# Frequency shift of a kinetic-inductance detector per quasiparticle

**Problem.** A lumped resonator of frequency $f$ contains a thin superconducting film with gap $\Delta$. Derive the fractional frequency shift caused by a small, uniform density $n$ of quasiparticles at temperature $T$, to leading order for $hf$ and $kT$ well below $\Delta$. Deduce the shift per quasiparticle and evaluate it for a model hafnium near-infrared pixel.

**Answer to be shown.**

$$\frac{\delta f}{f}=-\frac{a\,S\,n}{4N_0\Delta},\qquad S=1+\sqrt{\frac{2\Delta}{\pi kT}}\;e^{-z}I_0(z),\qquad z=\frac{hf}{2kT}.$$

## Premises and conventions

1. $N_0$ is the normal-state density of states at the Fermi level for **one** spin direction, per energy and volume. It is constant over the energies that matter. The density $n$ counts quasiparticles of both spins.
2. The film is a BCS superconductor with an isotropic gap. Its local conductivity $\sigma=\sigma_1-i\sigma_2$ follows the Mattis–Bardeen formulas; the time factor is $e^{+i\omega t}$ with $\omega=2\pi f$. The normal-state conductivity is $\sigma_n$.
3. The film thickness $d$ is well below the magnetic penetration depth, so the current density is uniform across the thickness.
4. The total inductance is $L=L_m+L_k$. The magnetic part $L_m$ and the capacitance $C$ do not depend on $n$. The kinetic inductance fraction is $a=L_k/L$, taken at $n=0$.
5. The quasiparticles have the occupation
$$p(E)=A\,e^{-(E-\Delta)/kT},\qquad E\ge\Delta,\qquad A\ll1 .$$
This is a Fermi function with its own chemical potential, to first order in $A$. All results are kept to first order in $A$, hence in $n$.

Write $w=hf=\hbar\omega$, $u=w/\Delta$ and $y=\Delta/kT$. Then $w/kT=2z$ and $u=2z/y$. The leading order is the limit $y\to\infty$ at fixed $z$, in which $u\to0$ as well.

## (a) Quasiparticle density and the amplitude $A$

A normal-state energy $\xi$, measured from the Fermi level, gives an excitation of energy $E=\sqrt{\xi^2+\Delta^2}$. Two spins and both signs of $\xi$ contribute:

$$n=2N_0\int_{-\infty}^{\infty}p\,d\xi=4N_0\int_0^\infty p\,d\xi .$$

Put $\xi=\Delta\sinh s$. Then $E=\Delta\cosh s$ and $d\xi=\Delta\cosh s\,ds$, so

$$n=4N_0\Delta A\,e^{y}\int_0^\infty \cosh s\;e^{-y\cosh s}\,ds=4N_0\Delta A\,e^{y}K_1(y).$$

The last step is the integral representation of the modified Bessel function $K_1$. For large $y$, $K_\nu(y)=\sqrt{\pi/(2y)}\,e^{-y}[1+O(1/y)]$, which gives

$$n=2N_0A\sqrt{2\pi kT\Delta}\,\left[1+O(1/y)\right].$$

Solving for $A$,

$$A=\frac{n}{4N_0\Delta}\sqrt{\frac{2\Delta}{\pi kT}}\,\left[1+O(1/y)\right].\tag{1}$$

## (b) Reduction of the gap

Let $g$ be the pairing strength and $E_c\gg\Delta$ the pairing cut-off. The BCS gap equation with occupation $p$ is

$$\frac1{gN_0}=\int_0^{E_c}\frac{1-2p(E)}{E}\,d\xi .$$

The part without $p$ is $\operatorname{arsinh}(E_c/\Delta)$, which tends to $\ln(2E_c/\Delta)$ for $E_c\gg\Delta$. Let $\Delta_0$ be the gap at $n=0$. The left side is the same with and without quasiparticles, so

$$\ln\frac{2E_c}{\Delta_0}=\ln\frac{2E_c}{\Delta}-2\int_0^\infty\frac{p}{E}\,d\xi .$$

The upper limit of the last integral can be taken to infinity because $p$ decays exponentially. With $d\xi/E=ds$,

$$\ln\frac{\Delta_0}{\Delta}=2e^{y}A\int_0^\infty e^{-y\cosh s}\,ds=2e^{y}K_0(y)\,A.$$

Eliminate $A$ with the expression for $n$ in part (a):

$$\ln\frac{\Delta_0}{\Delta}=\frac{n}{2N_0\Delta}\,\frac{K_0(y)}{K_1(y)} .$$

Since $K_0/K_1\to1$ for $y\to\infty$, the first-order change of the gap is

$$\frac{\delta\Delta}{\Delta}=-\frac{n}{2N_0\Delta}.\tag{2}$$

In the coefficient on the right, replacing $\Delta$ by $\Delta_0$ changes only terms of second order in $n$.

## (c) The imaginary conductivity

For $w<2\Delta$ the Mattis–Bardeen formula reads

$$\frac{\sigma_2}{\sigma_n}=\frac1w\int_{\Delta-w}^{\Delta}\frac{[1-2p(E+w)]\,(E^2+\Delta^2+wE)}{\sqrt{\Delta^2-E^2}\,\sqrt{(E+w)^2-\Delta^2}}\,dE .$$

Substitute $E=\Delta-w(1-t)$ with $0<t<1$, so that $E+w=\Delta+wt$ and $dE=w\,dt$. The factors become

- $E^2+\Delta^2+wE=E(E+w)+\Delta^2=\Delta^2\left[1+(1+ut)(1-u(1-t))\right]$,
- $\Delta^2-E^2=w\Delta(1-t)\,[2-u(1-t)]$,
- $(E+w)^2-\Delta^2=w\Delta\,t\,[2+ut]$.

Therefore

$$\frac{\sigma_2}{\sigma_n}=\frac{\Delta}{w}\int_0^1\frac{1-2e^{-2zt}A}{\sqrt{t(1-t)}}\,M(t,u)\,dt,\qquad M=\frac{1+(1+ut)(1-u(1-t))}{\sqrt{[2-u(1-t)][2+ut]}} .\tag{3}$$

At $u=0$ the factor $M$ equals 1, and $M=1+O(u)$ uniformly in $t$. Two integrals remain. With $t=(1-\cos\varphi)/2$ one has $dt/\sqrt{t(1-t)}=d\varphi$, hence

$$\int_0^1\frac{dt}{\sqrt{t(1-t)}}=\pi,\qquad \int_0^1\frac{e^{-2zt}}{\sqrt{t(1-t)}}\,dt=e^{-z}\int_0^\pi e^{z\cos\varphi}\,d\varphi=\pi e^{-z}I_0(z).$$

To leading order,

$$\frac{\sigma_2}{\sigma_n}=\frac{\pi\Delta}{hf}\left[1-2e^{-z}I_0(z)\,A\right].\tag{4}$$

The quasiparticles act twice: they lower $\Delta$ in the prefactor, and they block states in the bracket. At fixed frequency the first-order change is

$$\frac{\delta\sigma_2}{\sigma_2}=\frac{\delta\Delta}{\Delta}-2e^{-z}I_0(z)\,A.$$

Inserting (2) and (1),

$$\frac{\delta\sigma_2}{\sigma_2}=-\frac{n}{2N_0\Delta}\left[1+\sqrt{\frac{2\Delta}{\pi kT}}\,e^{-z}I_0(z)\right]=-\frac{S\,n}{2N_0\Delta}.\tag{5}$$

**Why both terms of $S$ are kept.** At fixed $z$ the second term grows as $y^{1/2}$. Its relative corrections are $O(u)$ and $O(1/y)$, and $u=2z/y$. Its absolute corrections are therefore $O(y^{-1/2})$ and vanish in the limit, whereas the first term stays equal to 1.

## (d) From conductivity to frequency

By premise 3 the sheet impedance is

$$Z_s=\frac{1}{\sigma d}=\frac{\sigma_1+i\sigma_2}{d\,(\sigma_1^2+\sigma_2^2)} .$$

For $hf<2\Delta$ the conductivity $\sigma_1$ is zero at $n=0$, so $\sigma_1=O(n)$ and $\sigma_1^2=O(n^2)$. To first order the sheet inductance is

$$L_s=\frac{\operatorname{Im}Z_s}{\omega}=\frac{1}{\omega\sigma_2 d}.$$

The kinetic inductance $L_k$ is $L_s$ times a fixed geometric factor. At $n=0$, equation (4) gives $\omega\sigma_2=\pi\Delta\sigma_n/\hbar$, which does not contain the frequency. The shift of the resonance thus does not feed back on $L_k$ at first order, and

$$\frac{\delta L_k}{L_k}=-\frac{\delta\sigma_2}{\sigma_2}.$$

The resonance lies at $f=1/(2\pi\sqrt{LC})$. Since $L_k$ alone changes,

$$\frac{\delta f}{f}=-\frac12\frac{\delta L}{L}=-\frac{a}{2}\frac{\delta L_k}{L_k}=\frac a2\frac{\delta\sigma_2}{\sigma_2}.$$

With (5) this becomes

$$\boxed{\;\frac{\delta f}{f}=-\frac{a\,S\,n}{4N_0\Delta}\;}\tag{6}$$

**Per quasiparticle.** One quasiparticle spread uniformly over the film volume $V$ adds $1/V$ to the density. Equation (6) is linear in $n$, so the added shift does not depend on the density already present, provided that $T$ stays fixed:

$$\delta f_1=-\frac{a\,S\,f}{4N_0\Delta V}.\tag{7}$$

## (e) Check by a limiting case

Let $kT\ll hf\ll\Delta$, so that $z\to\infty$ and $e^{-z}I_0(z)\to1/\sqrt{2\pi z}=\sqrt{kT/(\pi hf)}$. Then

$$S\to1+\frac1\pi\sqrt{\frac{2\Delta}{hf}} .$$

The temperature drops out. A direct argument gives the same term. If all quasiparticles sit at energies $\Delta+x$ with $x\ll hf$, the density is

$$n=4N_0\sqrt{\frac{\Delta}{2}}\int_0^\infty\frac{p}{\sqrt x}\,dx .$$

The blocking term in (3) is, at $u\to0$ and with $x=wt$,

$$\frac2\pi\int_0^{w}\frac{p\,dx}{\sqrt{x(w-x)}}\to\frac{2}{\pi\sqrt{w}}\int_0^\infty\frac{p}{\sqrt x}\,dx=\frac{n}{2N_0\Delta}\,\frac1\pi\sqrt{\frac{2\Delta}{hf}},$$

in agreement with the limit of $S$.

## (f) The coefficient at finite $hf/\Delta$ and $kT/\Delta$

For the numerical case it is useful to have the coefficient in (5) without the expansion in $u$ and $1/y$. Define

$$H(u)=\int_0^1\frac{M(t,u)}{\sqrt{t(1-t)}}\,dt,\qquad Q=\int_0^1\frac{e^{-2zt}M(t,u)}{\sqrt{t(1-t)}}\,dt .$$

At $n=0$, $\sigma_2/\sigma_n=(\Delta/w)H(w/\Delta)$. At fixed $w$ a gap change gives $\delta\sigma_2/\sigma_2=(1-uH'/H)\,\delta\Delta/\Delta$. The blocking term is $-2QA/H$. With the Bessel-function expressions of parts (a) and (b), $\delta\sigma_2/\sigma_2=-S_*n/(2N_0\Delta)$, where

$$S_*=\left(1-\frac{uH'(u)}{H(u)}\right)\frac{K_0(y)}{K_1(y)}+\frac{1}{e^{y}K_1(y)}\,\frac{Q}{H(u)} .\tag{8}$$

For $y\to\infty$ at fixed $z$, $S_*-S\to0$.

## (g) Numerical illustration: a model hafnium near-infrared pixel

The resonator works at $f=$ 5 × 10⁹ Hz and $T=$ 0.05 K. The film is a model system, with these assumed parameters:

| Assumed quantity | Value |
|---|---|
| gap $\Delta$ | 0.06 meV |
| one-spin density of states $N_0$ | 2 × 10²² eV⁻¹ cm⁻³ |
| kinetic inductance fraction $a$ | 0.5 |
| film area | 10⁻⁵ cm² |
| film thickness $d$ | 100 nm |

**Step 1: energy ratios.** The volume is $V=$ 1.00 × 10⁻¹⁰ cm³. The ratios are $hf/\Delta=$ 0.345, $kT/\Delta=$ 0.0718 and $z=$ 2.40.

**Step 2: the factor $S$.** The Bessel factor is $e^{-z}I_0(z)=$ 0.277, and the square root is $\sqrt{2\Delta/(\pi kT)}=$ 2.98. Hence $S=$ 1.82.

**Step 3: the shift.** Equation (7) gives a fractional shift of −1.90 × 10⁻⁹ per quasiparticle, or

$\delta f_1=$ −9.50 Hz per quasiparticle.

**Step 4: effect of the finite ratios.** Equation (8) gives $S_*=$ 1.73. The leading-order $S$ is larger than this fixed-frequency coefficient by 5.3 %.

The coefficient of the frequency shift is plotted against $f$ in leading order ($S$), at finite ratios ($S_*$) and in the limit of part (e), with $T=$ 0.05 K and $\Delta=$ 0.06 meV held fixed. $S$ stays slightly above $S_*$ over the whole range, and both fall as the frequency rises. The limiting form lies close to $S$ at the high-frequency end but far above it at the low-frequency end, where $hf$ is no longer large compared with $kT$.

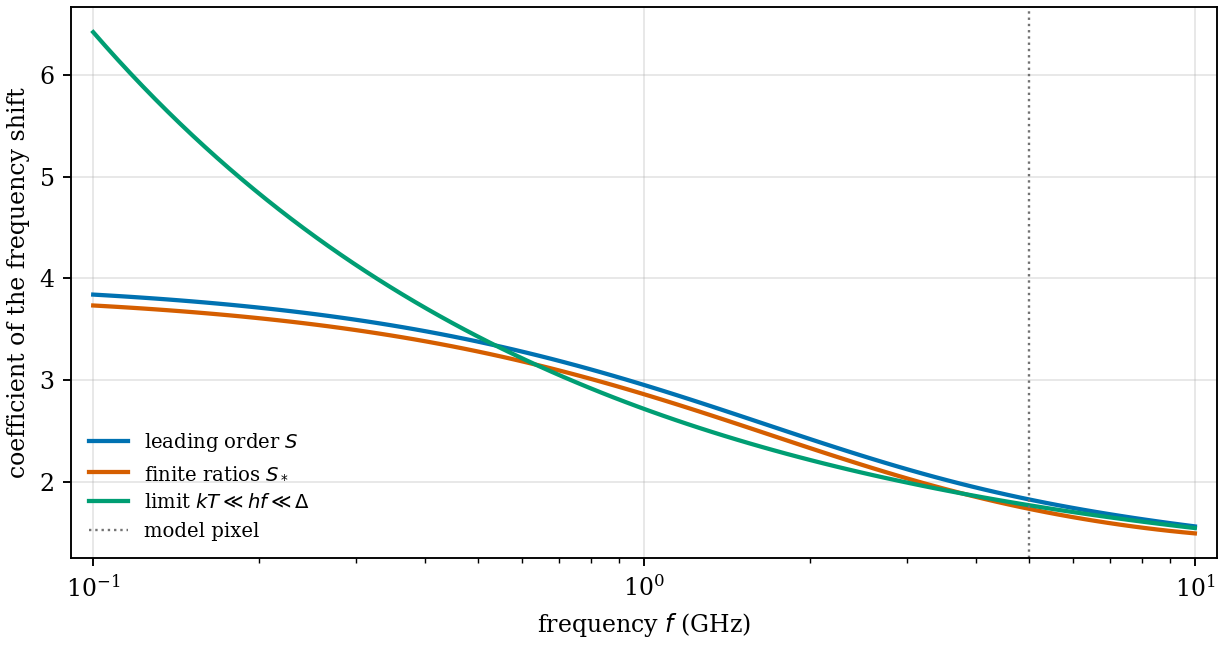

**Step 5: one photon.** Let a photon of wavelength 1000 nm be absorbed, and let an assumed fraction $\eta=$ 0.5 of its energy create $N$ quasiparticles, counted at $\Delta$ each. Then $N=\eta hc/(\lambda\Delta)=$ 1.03 × 10⁴. Once they fill the film uniformly at temperature $T$, they contribute $A=$ 6.2 × 10⁻⁵ to the occupation at the gap edge. By the linearity of (6), the model pixel shifts by $N\,\delta f_1=$ −98.1 kHz.